# Appendix: The Levich ceiling on the development rate of a rotating immersed wafer

## Statement and conventions

A wafer coated with a poly(hydroxystyrene) film rotates about its axis in a large bath of aqueous tetramethylammonium hydroxide (TMAH). The film surface is the plane $z=0$, the liquid fills $z>0$, and $r$ is the distance from the axis. Development consumes hydroxide at the film surface. If the supply of hydroxide sets the pace, the film thickness falls at the rate

$$R_{\max}=B\,D^{2/3}\nu^{-1/6}\omega^{1/2}\,\frac{c_0}{s},\qquad B=\frac{(a/3)^{1/3}}{\Gamma(4/3)}=0.620.$$

Here $D$ is the effective diffusion coefficient of the base, $\nu$ the kinematic viscosity, $\omega$ the angular speed in radians per second, and $c_0$ the bulk concentration of base. The demand $s$ is the amount of hydroxide consumed per volume of film removed, in the same units as $c_0$. The number $a$ is the dimensionless wall shear of the flow, defined below.

Let $J$ be the molar flux of base into the film surface. Removing a thickness $R\,dt$ from unit area consumes $sR\,dt$, so $R=J/s$. Both derivations therefore calculate $J$ for a surface concentration of zero.

This value is a ceiling. The transport equation is linear in the concentration. For a uniform surface concentration $c_s$ with $0\le c_s\le c_0$, subtracting $c_s$ everywhere restores the depleted problem with $c_0$ replaced by $c_0-c_s$. The flux is then smaller by the factor $1-c_s/c_0$.

## The flow near the wafer

For steady laminar flow above an infinite rotating plane, von Kármán's similarity form is

$$v_r=r\omega F(\zeta),\quad v_\theta=r\omega G(\zeta),\quad v_z=\sqrt{\nu\omega}\,H(\zeta),\quad \zeta=z\sqrt{\omega/\nu}.$$

The continuity and Navier–Stokes equations become

$$H'=-2F,\qquad F''=F^2-G^2+HF',\qquad G''=2FG+HG',$$

with $F=H=0$ and $G=1$ at $\zeta=0$, and $F,G\to0$ far away. Define $a=F'(0)$. At the wall $F''(0)=-1$, hence

$$F=a\zeta-\tfrac12\zeta^2+\dots,\qquad H=-a\zeta^2+\tfrac13\zeta^3+\dots$$

To evaluate $a$, write $h=-H(\infty)$ and expand

$$F=h^2\sum_{n\ge1} f_n e^{-nh\zeta},\qquad G=h^2\sum_{n\ge1} g_n e^{-nh\zeta},\qquad H=h\Big(-1+\sum_{n\ge1}\frac{2f_n}{n}e^{-nh\zeta}\Big).$$

Equating powers of $e^{-h\zeta}$ gives, for $n\ge2$,

$$n(n-1)f_n=\sum_{k=1}^{n-1}\Big[\Big(1-\frac{2k}{n-k}\Big)f_kf_{n-k}-g_kg_{n-k}\Big],$$

$$n(n-1)g_n=2\sum_{k=1}^{n-1}\Big(1-\frac{k}{n-k}\Big)g_kf_{n-k}.$$

The wall conditions are $\sum f_n=0$, $h^2\sum g_n=1$ and $\sum 2f_n/n=1$. They are met, each within 0.001, by $h=0.884474$, $f_1=1.182245$ and $g_1=1.536777$. The sums use eight terms; Euler averaging gives the first four the weight 1 and the next four the weights 15/16, 11/16, 5/16 and 1/16. With the same weights, $-h^3\sum nf_n$ agrees with the value $a=0.51023$ used here within a relative difference of 0.001.

Close to the wall, the leading terms give

$$v_r=\kappa rz,\qquad v_z=-\kappa z^2,\qquad \kappa=a\,\omega^{3/2}\nu^{-1/2}.$$

The Schmidt number $\mathrm{Sc}=\nu/D$ decides whether these terms suffice. For a concentration that depends on $z$ alone, steady convection and diffusion give $c_{\zeta\zeta}=\mathrm{Sc}\,H\,c_\zeta$. With $\zeta=\mathrm{Sc}^{-1/3}y$ this becomes

$$c_{yy}=\mathrm{Sc}^{2/3}H(\mathrm{Sc}^{-1/3}y)\,c_y=\big[-ay^2+\tfrac13\mathrm{Sc}^{-1/3}y^3+\dots\big]c_y.$$

The quadratic term is thus the limit for large $\mathrm{Sc}$ at fixed $y$.

## First derivation: direct integration normal to the wafer

The normal velocity does not depend on $r$, and neither do the conditions $c=0$ at the surface and $c=c_0$ in the bulk. A steady concentration $c(z)$ therefore satisfies the full transport equation: its radial derivatives vanish, and what remains is

$$D\frac{d^2c}{dz^2}=-\kappa z^2\frac{dc}{dz}.$$

This is a first-order equation for the gradient, with the solution

$$\frac{dc}{dz}=c'(0)\exp\!\left(-\frac{\kappa z^3}{3D}\right).$$

Integrating from the surface to the bulk fixes the constant:

$$c_0=c'(0)\int_0^\infty \exp\!\left(-\frac{\kappa z^3}{3D}\right)dz
=c'(0)\,\Gamma(4/3)\left(\frac{3D}{\kappa}\right)^{1/3}.$$

The integral follows from the substitution $t=\kappa z^3/(3D)$ and $\tfrac13\Gamma(\tfrac13)=\Gamma(\tfrac43)$. The flux into the surface is

$$J=Dc'(0)=\frac{c_0D^{2/3}}{\Gamma(4/3)}\left(\frac{\kappa}{3}\right)^{1/3}.$$

Since $\kappa^{1/3}=a^{1/3}\omega^{1/2}\nu^{-1/6}$,

$$J=\frac{(a/3)^{1/3}}{\Gamma(4/3)}\,D^{2/3}\nu^{-1/6}\omega^{1/2}c_0.$$

Division by $s$ gives the stated ceiling.

## Second derivation: following the streamlines outward

This route lets the concentration depend on both $r$ and $z$. It treats the depleted layer as one that develops outward from the axis, and it obtains the uniformity of the flux as a result. Radial diffusion is dropped at first:

$$\kappa rz\frac{\partial c}{\partial r}-\kappa z^2\frac{\partial c}{\partial z}=D\frac{\partial^2c}{\partial z^2}.$$

**Streamline coordinates.** The product $rz$ is constant along a streamline in the $(r,z)$ plane, because

$$\left(\kappa rz\,\partial_r-\kappa z^2\,\partial_z\right)(rz)=0.$$

Choose new coordinates

$$q=rz\sqrt{\kappa/2},\qquad X=\tfrac13D\sqrt{2\kappa}\,r^3.$$

The convective operator acts on $X$ alone, and the equation becomes

$$\kappa rz\,D\sqrt{2\kappa}\,r^2\,\frac{\partial c}{\partial X}=D\,\frac{\kappa r^2}{2}\,\frac{\partial^2c}{\partial q^2}.$$

Cancelling common factors and inserting $rz=q\sqrt{2/\kappa}$ gives

$$4q\,\frac{\partial c}{\partial X}=\frac{\partial^2c}{\partial q^2}.$$

**Boundary data.** At fixed $q>0$, the limit $X\to0$ means $r\to0$ and $z\to\infty$. Liquid on each streamline thus starts with $c=c_0$. The other conditions are $c=0$ at $q=0$ and $c\to c_0$ as $q\to\infty$.

**Laplace transform.** Let $u=c_0-c$, and let $\bar u(p,q)$ be its Laplace transform in $X$. Since $u=0$ at $X=0$,

$$\frac{\partial^2\bar u}{\partial q^2}=4pq\,\bar u,\qquad \bar u(p,0)=\frac{c_0}{p}.$$

The solution that decays for large $q$ is an Airy function:

$$\bar u=\frac{c_0}{p}\,\frac{\mathrm{Ai}\big((4p)^{1/3}q\big)}{\mathrm{Ai}(0)}.$$

Its slope at the surface is

$$\left.\frac{\partial\bar u}{\partial q}\right|_{q=0}=4^{1/3}c_0\,\frac{\mathrm{Ai}'(0)}{\mathrm{Ai}(0)}\,p^{-2/3}.$$

The inverse transform of $p^{-2/3}$ is $X^{-1/3}/\Gamma(2/3)$, and the Airy values obey

$$-\frac{\mathrm{Ai}'(0)}{\mathrm{Ai}(0)}=3^{1/3}\frac{\Gamma(2/3)}{\Gamma(1/3)}.$$

Therefore

$$\left.\frac{\partial c}{\partial q}\right|_{q=0}=\frac{12^{1/3}}{\Gamma(1/3)}\,c_0X^{-1/3}.$$

**Return to the wafer.** With $\partial_z=r\sqrt{\kappa/2}\,\partial_q$,

$$J=Dr\sqrt{\frac{\kappa}{2}}\;\frac{12^{1/3}c_0}{\Gamma(1/3)}\left(\frac{3}{D\sqrt{2\kappa}\,r^3}\right)^{1/3}
=\frac{3^{2/3}}{\Gamma(1/3)}\,D^{2/3}\kappa^{1/3}c_0.$$

The factor $r$ from the gradient cancels the factor $1/r$ from $X^{-1/3}$. Using $\Gamma(1/3)=3\Gamma(4/3)$, the prefactor is $3^{-1/3}/\Gamma(4/3)$, and the flux equals that of the first derivation.

The dropped term can now be checked. The equation and its data keep their form under $q\to\lambda q$, $X\to\lambda^3X$, so $c$ depends on $q^3/X$ alone. This ratio is

$$\frac{q^3}{X}=\frac{3\kappa z^3}{4D},$$

which contains no $r$. Radial diffusion therefore vanishes for this solution.

## A model wafer in cooled developer

Consider a 75 mm wafer at 100 revolutions per minute in TMAH at 5 °C, with $c_0=260$ mol/m³. The model uses the following assumed parameters:

- diffusion coefficient $D=10^{-9}$ m²/s
- kinematic viscosity $\nu=1.6 \times 10^{-6}$ m²/s
- hydroxide demand $s=10000$ mol/m³, with one hydroxide per phenol group

The steps are:

1. The angular speed is $\omega=2\pi\times100/60\ \mathrm{s^{-1}}=10.5$ rad/s.
2. The flux is $J=0.00483$ mol/(m² s).
3. The ceiling is $R_{\max}=J/s=483$ nm/s.

The equivalent diffusion layer $Dc_0/J$ is 53.9 µm thick. The flow length $\sqrt{\nu/\omega}$ is 391 µm, less than one fiftieth of the wafer radius. These results belong to the model and its assumed parameters.

The leading wall term $\kappa z^2$ is compared with the normal speed $-v_z$ of the von Kármán flow, summed from the series above, for the model wafer at 100 revolutions per minute with $\nu=1.6 \times 10^{-6}$ m²/s. The two curves lie close together within the equivalent diffusion layer, whose thickness is marked by the vertical line. Farther out they separate, and the leading term overestimates the flow towards the wafer.

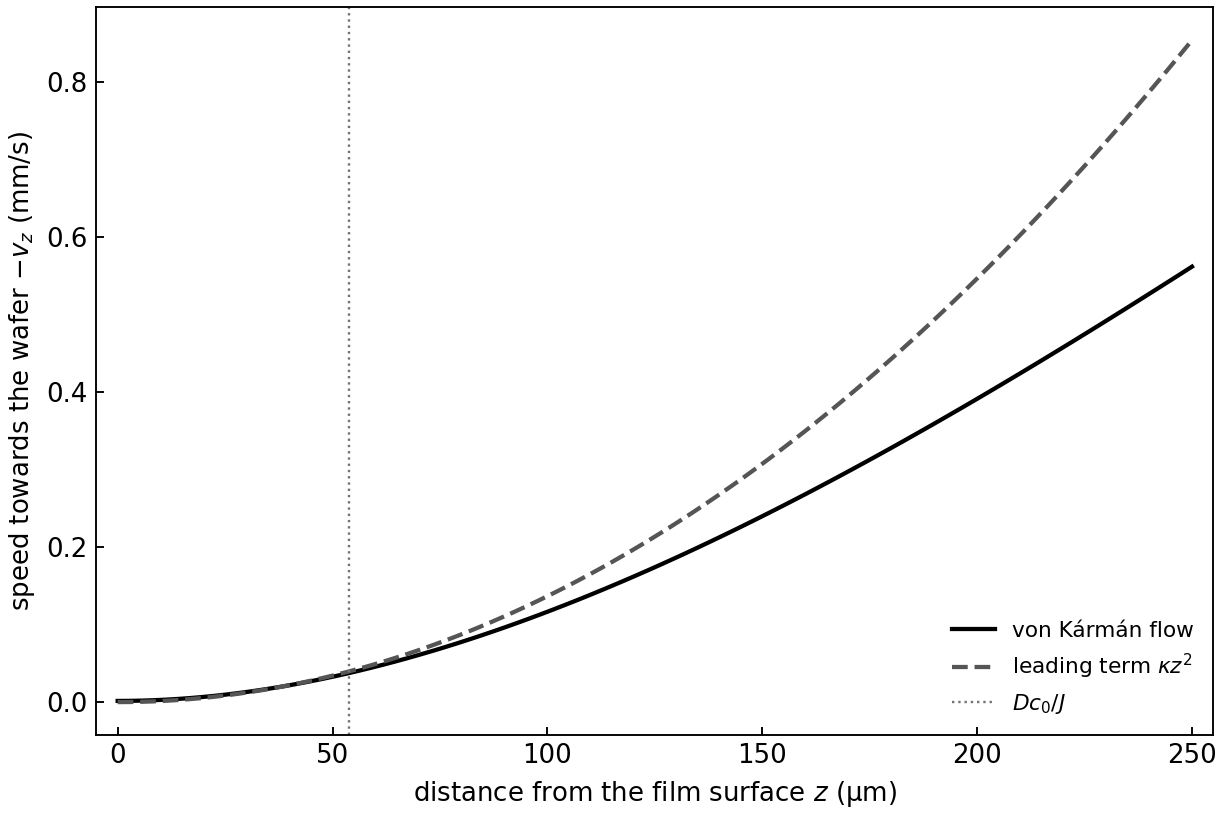

The cubic term of $H$ gives the first correction for finite Schmidt number. It adds $\mathrm{Sc}^{-1/3}y^4/12$ to the exponent of the concentration gradient. Expanding the integral to first order lowers the flux by the fraction

$$\frac{1}{36}\left(\frac3a\right)^{4/3}\frac{\Gamma(5/3)}{\Gamma(4/3)}\,\mathrm{Sc}^{-1/3}.$$

For the model, $\mathrm{Sc}=1600$ and this fraction is 2.55 percent.

## What each route assumes

**Both routes** assume:

- Steady, laminar, axisymmetric flow of a Newtonian liquid with constant $\nu$, in a bath large enough for von Kármán's solution. The result applies to the part of the wafer where the edge does not alter that solution.
- A flat film surface that acts on the flow as a fixed, impermeable wall. Its recession and the dissolved polymer do not change the velocity field.
- Transport of base with one constant effective $D$, without a separate migration term and without reaction in the liquid.
- A high Schmidt number, so that the leading wall terms of the velocity suffice.
- Complete depletion of base at the surface, and a constant demand $s$.

**The first route** also assumes that the concentration depends on $z$ alone. The uniform boundary conditions and the form of $v_z$ make this choice consistent. It needs the normal velocity but not the radial velocity.

**The second route** allows radial variation and needs both velocity components. It assumes that liquid enters each streamline at the bulk concentration, and it omits radial diffusion at the start. The solution then shows that the omitted term is zero and that the flux is independent of radius.